# Fowler–Nordheim transfer law and space-charge ceiling of a vacuum-channel transistor

A vacuum-channel transistor that switches by field emission obeys two laws. In the limit of weak space charge, the emission law sets how fast the current rises with gate voltage. The charge of the electrons in flight sets a ceiling on the current. A planar gap crossed by one electron stream contains both laws, and a single cubic equation solves it.

## General statement

Let $q>0$ be the elementary charge, $m$ the electron mass and $\phi$ the work function as an energy. Fields and current densities are magnitudes, and voltages are measured from the emitter. If the gate voltage $V_G$ produces the field $F=\beta V_G$ at the emitting sites, then

$$J_{\rm FN}\propto\frac{A F^2}{\phi}\,e^{-b/F},\qquad b=B\phi^{3/2},\qquad A=\frac{q^3}{8\pi h},\qquad B=\frac{4\sqrt{2m}}{3\hbar q}.$$

Here $A$ = 1.54 × 10⁻⁶ $\mathrm{A\,eV\,V^{-2}}$ and $B$ = 6.83 $\mathrm{V\,nm^{-1}\,eV^{-3/2}}$. The swing, the gate voltage per decade of current, is

$$S_{\rm FN}=\frac{dV_G}{d\log_{10}J_{\rm FN}}=\frac{V_G\ln 10}{2+b/(\beta V_G)} .$$

A planar gap of length $d$ under voltage $V$, with electrons that start at rest, has the Child–Langmuir ceiling and the corresponding transit time

$$J_{\rm CL}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{m}}\,\frac{V^{3/2}}{d^2},\qquad T=\frac{3d}{v_{\rm final}} .$$

## The model

The emitter is the plane $x=0$. The gate is an ideal, electron-transparent conducting plane at $x=d$ with potential $V_G$. A collector behind it, at the same potential, takes up all electrons. The voltage in the Child–Langmuir law is therefore $V=V_G$.

Small emitting sites cover a fraction $s$ of the emitter. Their local field is $F=\gamma E_0$, where $E_0$ is the mean field at the emitter plane. The sites have no height in the planar problem, and beyond them the charge and field depend on $x$ alone. Electrons enter the gap at rest, and their motion is steady, collisionless and non-relativistic.

Without space charge $E_0=V_G/d$, so $\beta=\gamma/d$. If the surface charge has one sign everywhere, Gauss's law requires $s\gamma\le1$, because the sites cannot carry more than the total flux.

### Emission from one site

Take a free-electron metal at zero temperature and a triangular barrier without image potential. The gate voltage satisfies $qV_G>\phi$, so that the barrier at the Fermi level ends inside the gap. An electron whose normal energy lies $w$ below the Fermi level has the WKB transmission $e^{-G(w)}$, with

$$G(w)=\frac{2}{\hbar}\int_0^{(\phi+w)/(qF)}\!\!\sqrt{2m(\phi+w-qFx)}\,dx=\frac{4\sqrt{2m}}{3\hbar qF}(\phi+w)^{3/2}.$$

To first order in $w$,

$$G(w)=\frac{b}{F}+\frac{w}{\delta},\qquad \delta=\frac{\hbar qF}{2\sqrt{2m\phi}} .$$

The states with normal energy in $dw$ deliver the current density $qm\,w\,dw/(2\pi^2\hbar^3)$ to the surface, both spins included. With this linear exponent and a band taken as infinitely deep, the local current density is

$$j(F)=\frac{qm}{2\pi^2\hbar^3}\,e^{-b/F}\int_0^\infty w\,e^{-w/\delta}dw=\frac{qm\,\delta^2}{2\pi^2\hbar^3}\,e^{-b/F}=\frac{AF^2}{\phi}\,e^{-b/F}.$$

The mean current density in the gap is $J=s\,j(\gamma E_0)$. Its logarithmic slope is

$$n\equiv\frac{d\ln J}{d\ln E_0}=2+\frac{b}{F}.$$

### One trajectory solves the gap

Poisson's equation for the field magnitude is $dE/dx=J/(\varepsilon_0v)$. Along the path of an electron $dE/dt=v\,dE/dx=J/\varepsilon_0$, so the field it feels grows linearly with the time $t$ since emission. Integrating the equation of motion twice gives

$$v=\frac{q}{m}\left(E_0t+\frac{Jt^2}{2\varepsilon_0}\right),\qquad x=\frac{q}{m}\left(\frac{E_0t^2}{2}+\frac{Jt^3}{6\varepsilon_0}\right).$$

Let $T$ be the arrival time at the gate, and let

$$r=\frac{JT}{\varepsilon_0E_0}$$

be the growth of the field across the gap in units of $E_0$. The conditions $x(T)=d$ and $qV_G=m\,v(T)^2/2$ become

$$d=\frac{qE_0T^2}{6m}(3+r),\qquad V_G=\frac{qE_0^2T^2}{8m}(2+r)^2 .$$

Eliminating $T$ from the first condition with $T=r\varepsilon_0E_0/J$ leaves a cubic equation for $r$:

$$r^2(3+r)=\kappa,\qquad \kappa=\frac{6mJ^2d}{q\varepsilon_0^2E_0^3}.$$

The left side rises from zero without bound for $r>0$, so there is one positive root. Setting $r=y-1$ gives $y^3-3y=\kappa-2$, which the triple-angle formulas solve:

$$r=\begin{cases}2\cos\!\left[\dfrac{\pi}{3}-\dfrac{2}{3}\arcsin\dfrac{\sqrt\kappa}{2}\right]-1, & 0<\kappa\le4,\\ 2\cosh\!\left[\dfrac{1}{3}\,\mathrm{arcosh}\!\left(\dfrac{\kappa}{2}-1\right)\right]-1, & \kappa\ge4.\end{cases}$$

A chosen $E_0$ thus fixes $J$, then $\kappa$, then $r$, and finally the gate voltage

$$V_G=E_0d\;\frac{3(2+r)^2}{4(3+r)} .$$

## Comparison with the general laws

**Ceiling.** Inserting $d$ and $V_G$ in the Child–Langmuir expression gives

$$J_{\rm CL}=\frac{\varepsilon_0E_0}{T}\,\frac{(2+r)^3}{(3+r)^2}.$$

Since $J=\varepsilon_0E_0r/T$,

$$\frac{J}{J_{\rm CL}}=\frac{r(3+r)^2}{(2+r)^3}=1-\frac{8+3r}{(2+r)^3}<1 .$$

The current stays below the ceiling at every finite $r$ and approaches it as $r\to\infty$. The emission law does drive $r$ to infinity: $\kappa\propto J^2/E_0^3\propto E_0\,e^{-2b/(\gamma E_0)}$ grows without bound with $E_0$.

**Transfer law.** The voltage formula gives

$$\frac{V_G}{E_0d}-1=\frac{r(8+3r)}{4(3+r)}>0 .$$

The true site field is therefore smaller than $\beta V_G$. Because $j(F)$ increases with $F$, the current also lies below $J_{\rm FN}(\beta V_G)=s\,j(\beta V_G)$. The two general laws are upper bounds at the same gate voltage:

$$J<\min\{J_{\rm FN}(\beta V_G),\,J_{\rm CL}(V_G)\}.$$

For $r\to0$ the voltage becomes $V_G=E_0d$, and the Fowler–Nordheim transfer law is recovered.

**Transit time.** From $v(T)$ and $d$,

$$T=\frac{d}{v(T)}\,\frac{3(2+r)}{3+r} .$$

The factor is 2 for uniform acceleration, $r\to0$, and tends to 3 at the ceiling, as the general statement requires.

**Swing.** The cubic gives $d\ln\kappa/d\ln r=3(2+r)/(3+r)$, while the definition of $\kappa$ gives $d\ln\kappa/d\ln E_0=2n-3$. The remaining factor follows from the voltage formula:

$$\frac{d}{d\ln r}\ln\frac{(2+r)^2}{3+r}=\frac{r(4+r)}{(2+r)(3+r)} .$$

Combining these three derivatives,

$$\frac{d\ln V_G}{d\ln E_0}=1+\frac{r(4+r)(2n-3)}{3(2+r)^2}.$$

This is positive because $n>2$, so each gate voltage belongs to one operating point. Division by $n=d\ln J/d\ln E_0$ yields the swing of the complete model:

$$S=V_G\left[\frac1n+\frac{r(4+r)(2n-3)}{3n(2+r)^2}\right]\ln 10.$$

For $r\to0$ this is $S_{\rm FN}$. For $r\to\infty$ at fixed $n$ the bracket tends to $2/3$, which is the swing of a current proportional to $V_G^{3/2}$.

## Numbers for a tungsten work function

The tungsten emitter enters through the given work function $\phi$ = 4.5 eV, which makes $b$ = 65.2 V/nm. The gap and the emitting sites are a model system with assumed values $d$ = 500 nm, $\gamma$ = 100 and $s$ = 0.005. Then $\beta$ = 0.200 nm⁻¹ and $s\gamma$ = 0.500, which respects the flux bound. Three site fields are chosen. At each of them $\kappa<4$, so the trigonometric root applies.

| $F$ (V/nm) | $r$ | $V_G$ (V) | $J$ (A/m²) | $J_{\rm FN}(\beta V_G)/J$ | $J/J_{\rm CL}(V_G)$ |
|---|---|---|---|---|---|
| 4 | 2.43 × 10⁻⁶ | 20.0 | 2280 | 1.00 | 2.73 × 10⁻⁶ |
| 8 | 0.0119 | 40.3 | 3.16 × 10⁷ | 1.08 | 0.0132 |
| 12 | 0.213 | 68.6 | 1.08 × 10⁹ | 2.58 | 0.203 |

The fifth column measures by how much the transfer law with fixed $\beta$ overstates the current. The last column measures the approach to the ceiling. Both increase down the table.

Gate voltage $V_G$ is varied in the plot of the current density $J$ and its two upper bounds, with $\phi$ = 4.5 eV, $d$ = 500 nm, $\gamma$ = 100 and $s$ = 0.005 held fixed. At low $V_G$ the complete model follows the transfer law; at higher $V_G$ it bends away below that law and approaches the Child–Langmuir ceiling from below.

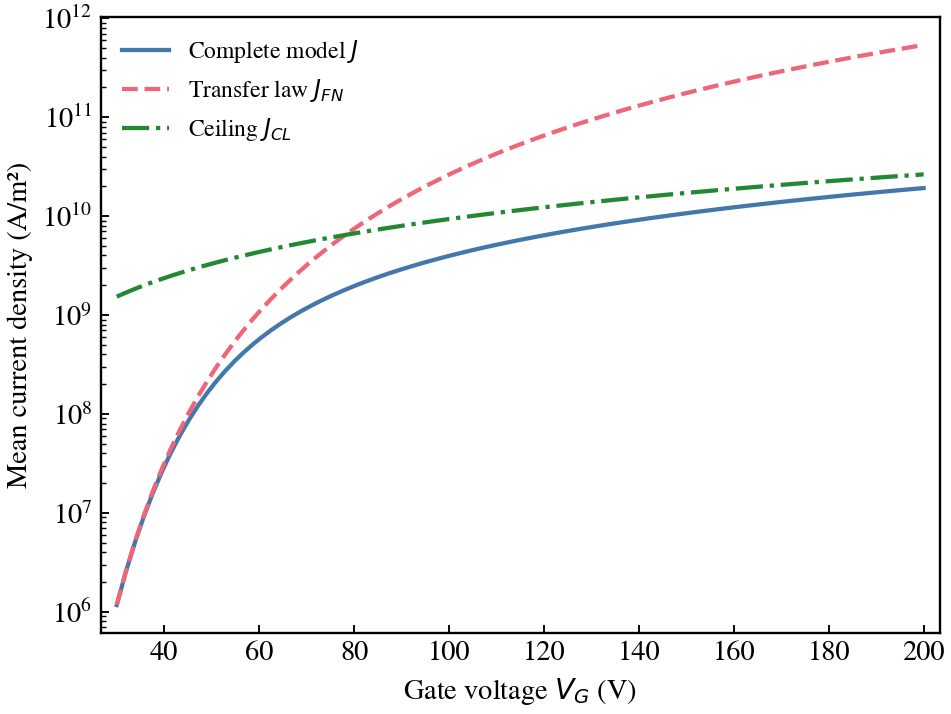

At the highest field the complete model has a swing of 36.7 V per decade. The transfer law at the same gate voltage gives 23.4 V per decade, and the Child–Langmuir law gives 105 V per decade. The model's swing lies between the two. The electrons reach the gate after 210 fs, which is 2.07 times $d/v(T)$.

## Comparison with a thermal switch

A switch whose current follows $e^{qV_G/(k_BT_s)}$ at temperature $T_s$ has the swing $\ln10\,k_BT_s/q$. At 300 K this is 59.5 mV per decade. At the lowest field in the table, the vacuum-channel model has a swing 42.3 times as large.

The function $S_{\rm FN}(V_G)=V_G^2\ln 10/(2V_G+b/\beta)$ increases with $V_G$. Since the emission law requires $V_G>\phi/q$, the swing of the transfer law stays above

$$S_{\min}=\frac{(\phi/q)\ln 10}{2+qb/(\beta\phi)} .$$

In the model $S_{\min}$ = 139 mV per decade. This exceeds the thermal value, so the transfer law of this model is less steep than the thermal exponential at every gate voltage above $\phi/q$.

The transfer law also shows how the swing depends on $\beta$. At a fixed site field $F$, and hence a fixed Fowler–Nordheim current, $V_G=F/\beta$ and

$$S_{\rm FN}=\frac{F\ln 10}{\beta\,(2+b/F)} .$$

The swing falls as $1/\beta$, but the condition $V_G>\phi/q$ limits the field factor to $\beta<qF/\phi$. At $F$ = 4 V/nm this limit is 0.889 nm⁻¹, where the swing is 566 mV per decade. At this site field the thermal value is therefore not reached for any permitted $\beta$.